CONVENTIONS

N is the number of bands, P the number of plane waves per band at one k-point, and M the number of points of the FFT grid. Write ℓ = log₂ M. Coefficients are complex. One flop is one real addition or multiplication. A complex addition costs 2 flops, a complex multiplication 6, and a complex multiply-add 8. Square roots, divisions and the setting up of phase factors are not counted. The costs compared are those of one application of the local potential to all N bands and one orthonormalisation of these bands.

PROBLEM 1. Grid points per plane wave

An orthogonal cell has edges a₁, a₂, a₃. The plane waves fill the sphere |G| ≤ Gmax. Find M/P for the smallest grid on which the local potential acts without aliasing, to leading order in the cell size.

Solution.
Along axis i the plane-wave index runs from −Kᵢ to Kᵢ, with Kᵢ = Gmax aᵢ/(2π). Two plane waves of the sphere differ by at most 2Kᵢ in this index, so the potential is needed, and is kept, up to ±2Kᵢ. Its product with a band reaches ±3Kᵢ.

A grid of nᵢ points cannot distinguish indices that differ by nᵢ. The index 3Kᵢ is therefore folded to 3Kᵢ − nᵢ. This stays outside the range of the band if 3Kᵢ − nᵢ < −Kᵢ, that is, if nᵢ > 4Kᵢ. To leading order nᵢ = 4Kᵢ, and

M = 64 K₁K₂K₃.

The sphere becomes an ellipsoid in index space, with semi-axes Kᵢ and one plane wave per unit volume:

P = (4π/3) K₁K₂K₃.

Hence M/P = 48/π = 15.3.

PROBLEM 2. Cost of the local potential

Find the flops needed to apply the local potential to N bands. Use the radix-2 FFT, with every grid dimension a power of two.

Solution.
A transform of length n splits into two of length n/2, joined by n/2 butterflies. Each butterfly has one complex multiplication and two complex additions, which is 6 + 4 = 10 flops. Thus

T(n) = 2T(n/2) + 5n, with T(1) = 0,

and the solution is T(n) = 5n log₂ n.

In three dimensions there are M/nᵢ transforms of length nᵢ along axis i. Their sum is

5M (log₂ n₁ + log₂ n₂ + log₂ n₃) = 5Mℓ.

Each band needs one transform to real space, a product with the real potential (2M flops), and one transform back. The two transforms give

F = 10 N M ℓ.

The product adds the fraction 1/(5ℓ) of this. It is left out of F and restored as a check in Problem 6. For other grid dimensions the same formula is adopted as the cost model.

PROBLEM 3. Cost of Cholesky orthonormalisation

The linearly independent bands are the columns of a P × N matrix C. Show that S = C†C = LL†, with L lower triangular, gives orthonormal bands Q = C(L†)⁻¹, and count the flops.

Solution.
Since the columns are independent, S is positive definite and the factor L exists. Then

Q†Q = L⁻¹ S (L†)⁻¹ = L⁻¹ L L† (L†)⁻¹ = 1.

(a) Overlap. S is Hermitian, so N(N+1)/2 entries suffice. Each takes P multiply-adds:
8P · N(N+1)/2 = 4N(N+1)P.

(b) Factorisation. Column j of L has N − j + 1 entries, and each needs j − 1 multiply-adds. The sum over j is (N³ − N)/6, which costs (4/3)(N³ − N) flops, or (4/3)N³ to leading order in N.

(c) Triangular solve. From QL† = C, column j of Q follows by subtracting multiples of the j − 1 earlier columns of Q from column j of C and dividing by Lⱼⱼ. The subtractions cost
8P · N(N−1)/2 = 4N(N−1)P.

Parts (a) and (c) add up to 8N²P, so the total is

O = 8N²P + (4/3)N³.

PROBLEM 4. The crossover

For a fixed cell and cutoff, find the number of bands N× at which F = O.

Solution.
Put M = (48/π)P in F and divide both costs by NP:

(480/π) ℓ = 8N + (4/3)N²/P.

Without the last term the solution is

N₀ = (60/π) ℓ = 19.1 log₂ M.

With it, the equation reads N² + 6PN − 6PN₀ = 0, and its positive root is

N× = 3P [√(1 + 2N₀/(3P)) − 1].

Expansion in N₀/P gives N× = N₀ [1 − N₀/(6P) + …]. Since √(1+x) ≤ 1 + x/2, N× does not exceed N₀.

The ratio of the two costs is

O/F = (N/N₀) [1 + N/(6P)].

It increases with N. The FFTs therefore cost more below N×, and the orthonormalisation costs more above it.

PROBLEM 5. Which term is the cubic one?

The cell is enlarged s-fold at fixed cutoff and composition, so that N, P and M all grow by the factor s. Find how the costs scale, and compare the two terms of O.

Solution.
The costs become

F(s) = 10 s² N M (ℓ + log₂ s),
O(s) = s³ O(1).

Both terms of O are cubic in the size of the system. Their ratio is

(4/3)N³ / (8N²P) = N/(6P).

Independent bands require N ≤ P, so the factorisation term is at most one sixth of the other. The cubic cost that overtakes the FFTs thus comes mainly from 8N²P, that is, from the overlap and the triangular solve.

The cost ratio grows as

O(s)/F(s) = [O(1)/F(1)] · sℓ/(ℓ + log₂ s).

Its derivative with respect to s is positive when log₂(sM) > 1/ln 2, that is, when sM > e. A system that has passed the crossover therefore stays beyond it as it is enlarged.

PROBLEM 6. CO on a Pt(111) contact surface

A platinum contact layer exposed to CO as a process gas is modelled by an fcc (111) slab with one CO molecule per cell. The rectangular surface cell has edges 4d and 2√3 d, where d is the nearest-neighbour distance. The vacuum of 15 Å is measured between the outermost metal planes of neighbouring slabs, and the molecule lies within it.

The model uses these assumed parameters: d = 2.8 Å, a cutoff energy of 400 eV, 10 valence electrons per Pt atom, 10 per CO molecule, and 20 bands beyond half the number of electrons. The calculation is not spin-polarised. Decide which cost is larger for 4 and for 5 metal layers.

Solution.
The surface cell has area 8√3 d². One atom of a (111) plane occupies (√3/2)d², so each layer holds 16 atoms. The planes are d√(2/3) apart. A slab of n layers has the cell height

H = (n − 1) d√(2/3) + vacuum.

The cutoff energy E fixes Gmax = √(2mE)/ħ = 10.2 Å⁻¹, with m the electron mass. With the cell volume Ω = 8√3 d²H, Problem 1 gives

P = Ω Gmax³/(6π²), M = (48/π)P.

The number of bands is half the number of valence electrons plus the extra bands.

Results for 4 layers:
  H = 21.9 Å
  N = 345
  P = 4.31 × 10⁴
  M = 6.59 × 10⁵
  ℓ = 19.3
  N₀ = 369.2
  N× = 368.7
  F = 4.40 × 10¹⁰ flops
  O = 4.11 × 10¹⁰ flops
  O/F = 0.936

Results for 5 layers:
  H = 24.1 Å
  N = 425
  P = 4.76 × 10⁴
  M = 7.28 × 10⁵
  ℓ = 19.5
  N₀ = 371.9
  N× = 371.4
  F = 6.03 × 10¹⁰ flops
  O = 6.90 × 10¹⁰ flops
  O/F = 1.14

The thinner slab lies below its crossover, and its FFTs cost more. The thicker slab lies above, and its orthonormalisation costs more. In this model one added metal layer changes the order of the two costs.

The number n of metal layers is varied in the plot of N and N×, with the surface cell, d = 2.8 Å, the vacuum of 15 Å, the cutoff energy of 400 eV, the single CO molecule and the 20 extra bands held fixed. N rises steeply while N× changes little, and the two lines cross between 4 and 5 layers. Only whole numbers of layers correspond to slabs; the lines between them guide the eye.

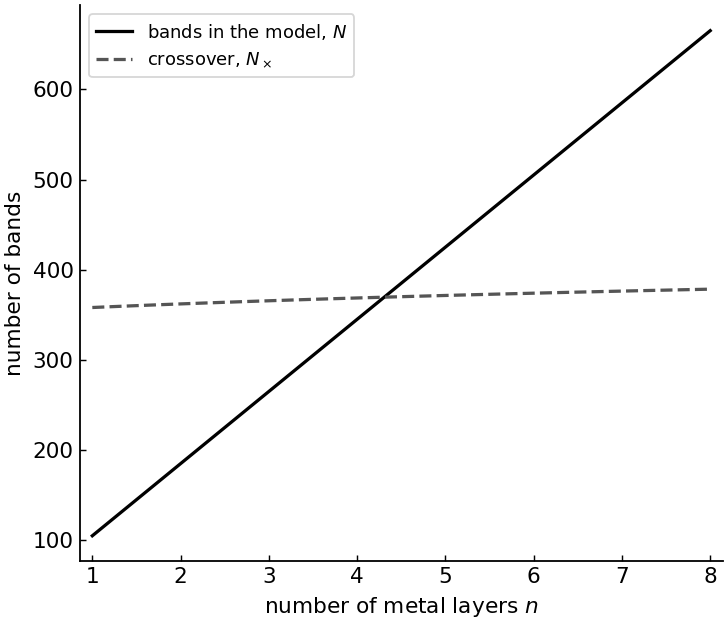

Check of the omitted product. Restoring the 2M flops per band replaces ℓ by ℓ + 1/5 in N₀. This raises N₀ by 12/π = 3.82 bands, and both verdicts stand.

Effect of the vacuum. Vacuum adds plane waves and grid points in equal proportion but no bands. If it is doubled to 30 Å for the slab of 4 layers, N₀ rises by

(60/π) log₂(H′/H) = 14.4 bands,

where H′ is the new cell height. The crossover moves to N× = 383.2, while N remains 345. The FFTs still cost more.

Final result: to leading order in N₀/P the costs are equal at N = (60/π) log₂ M, which is 369 bands for the slab of 4 layers and 372 for the slab of 5 layers.